# Oxygen back-diffusion in a purged tunnel: the uniform-speed assumption

**Statement.** Purge gas leaves a flat tunnel of height $h$ at mean speed $U$. Oxygen has mole fraction $c_\text{air}$ at the mouth and $c_\text{feed}$ in the feed. If the speed is uniform over the height, the oxygen at distance $L$ inside the mouth obeys

$$c(L)-c_\text{feed}=(c_\text{air}-c_\text{feed})\,e^{-UL/D}.$$

If the flow is instead laminar with no slip at the walls, the section mean $\bar c$ obeys, to first order in $P^2$,

$$\ln\frac{c_\text{air}-c_\text{feed}}{\bar c(L)-c_\text{feed}}=\frac{UL}{D}\left(1-\frac{P^2}{210}\right),\qquad P=\frac{Uh}{D}.$$

With $\Lambda=\ln[(c_\text{air}-c_\text{feed})/(c_\text{target}-c_\text{feed})]$, the purge needed becomes

$$\frac{UL}{D}=\Lambda+\frac{h^2}{210\,L^2}\,\Lambda^3 .$$

The first term is the logarithmic law; the second grows as the cube of the logarithm.

**Premises.** The state is steady, and $D$, temperature and pressure are constant. Oxygen is dilute and does not react. There are no leaks and no turbulence, the side walls have no influence, and the flow is fully developed up to the mouth. The mouth carries the transverse profile of the exponential mode derived below, with section mean $c_\text{air}$.

## Where the assumption enters

Let $x$ point inward from the mouth and let $Y$ be the height divided by $h$. The gas velocity along $x$ is $-U\,w(Y)$, with $\langle w\rangle=1$ over the height. The excess $\theta=c-c_\text{feed}$ satisfies

$$D\left(\theta_{xx}+\frac{\theta_{YY}}{h^2}\right)+U\,w\,\theta_x=0 .$$

Insert $\theta\propto e^{-\kappa x/h}\varphi(Y)$:

$$\varphi''=\kappa\,(P\,w-\kappa)\,\varphi,\qquad \varphi'(0)=\varphi'(1)=0 .$$

Uniform speed means $w=1$. Then $\varphi=1$ and $\kappa=P$ solve the problem, which gives the decay rate $U/D$.

## The correction

Laminar flow between plates has $w=6Y(1-Y)$. Averaging the mode equation over the height, with $\langle\varphi\rangle=1$ and $\kappa\neq0$, gives

$$\kappa=P\,\langle w\varphi\rangle .$$

To first order in $P^2$, write $\varphi=1+P^2g$ with $g''=w-1$, zero slope at the walls and $\langle g\rangle=0$. Integrating twice,

$$g'=-Y(1-Y)(1-2Y),\qquad g=\tfrac1{60}-\tfrac12Y^2(1-Y)^2 .$$

Since $\langle g\rangle=0$, integration by parts yields

$$\langle wg\rangle=\langle g''g\rangle=-\langle g'^2\rangle=-\tfrac1{210}.$$

Hence $\kappa=P(1-P^2/210)$, and $\kappa L/h$ is the stated logarithm. The sign follows from the profile: $g$ is lowest at mid-height, where the outflow is fastest, so, at the same section-mean oxygen, the flow carries out less oxygen than a uniform one. Setting the logarithm equal to $\Lambda$ and solving to first order in $h^2/L^2$ gives the purge formula.

## Size in a formic acid reflow tunnel

The target is 10 ppm. The model assumes $c_\text{air}=$ 210000 ppm, $c_\text{feed}=$ 1 ppm, $h=$ 30 mm and $L=$ 200 mm. Then $\Lambda=$ 10.1. A purge set by the uniform-speed law has $P=\Lambda h/L=$ 1.51, so $D$ cancels from the correction.

| Quantity | Value |
|---|---|
| Reduction of the decay rate, $P^2/210$ | 1.08 % |
| Increase of the oxygen excess, $e^{\Lambda P^2/210}-1$ | 11.5 % |
| Section-mean oxygen at $L$ | 11.0 ppm |

The tunnel therefore misses its target. A numerical solution of the mode equation in the functions $1$, $\cos2\pi Y$ and $\cos4\pi Y$ gives 11.0 ppm. To first order, raising the purge speed by 1.08 % restores the target.

Tunnel height $h$ is varied in the plot, which shows the first-order section-mean oxygen at $L=$ 200 mm when the purge is set by the uniform-speed law for the 10 ppm target; $c_\text{air}=$ 210000 ppm and $c_\text{feed}=$ 1 ppm are held fixed. The oxygen stays near the target in a low tunnel and rises ever more steeply above it as the height grows.

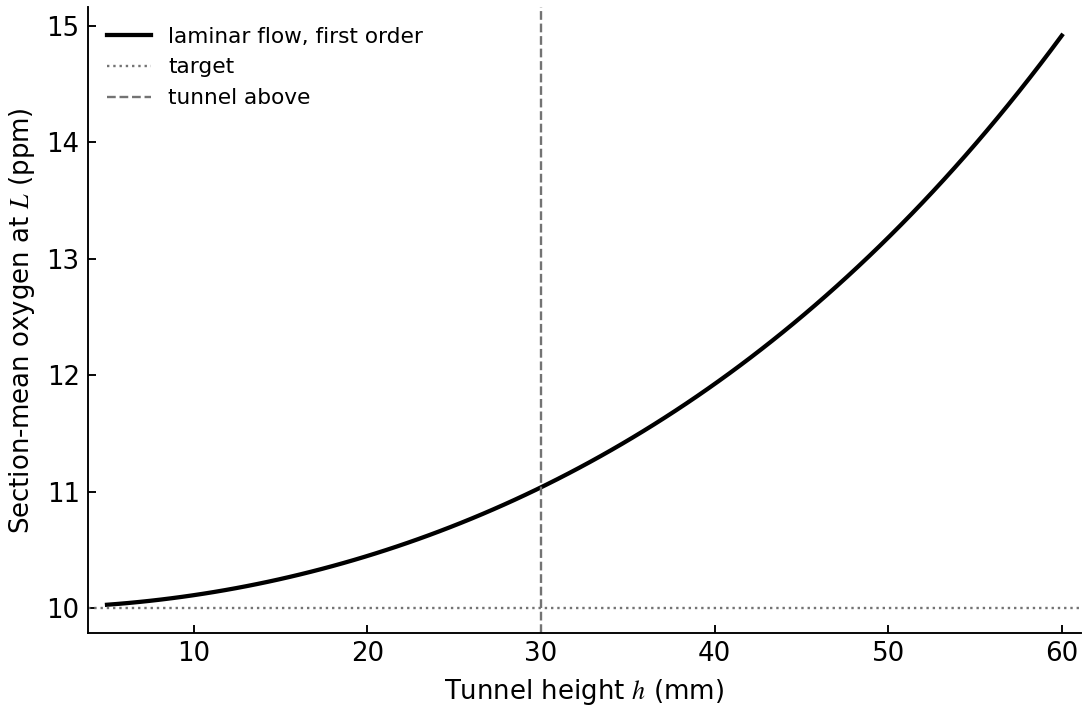

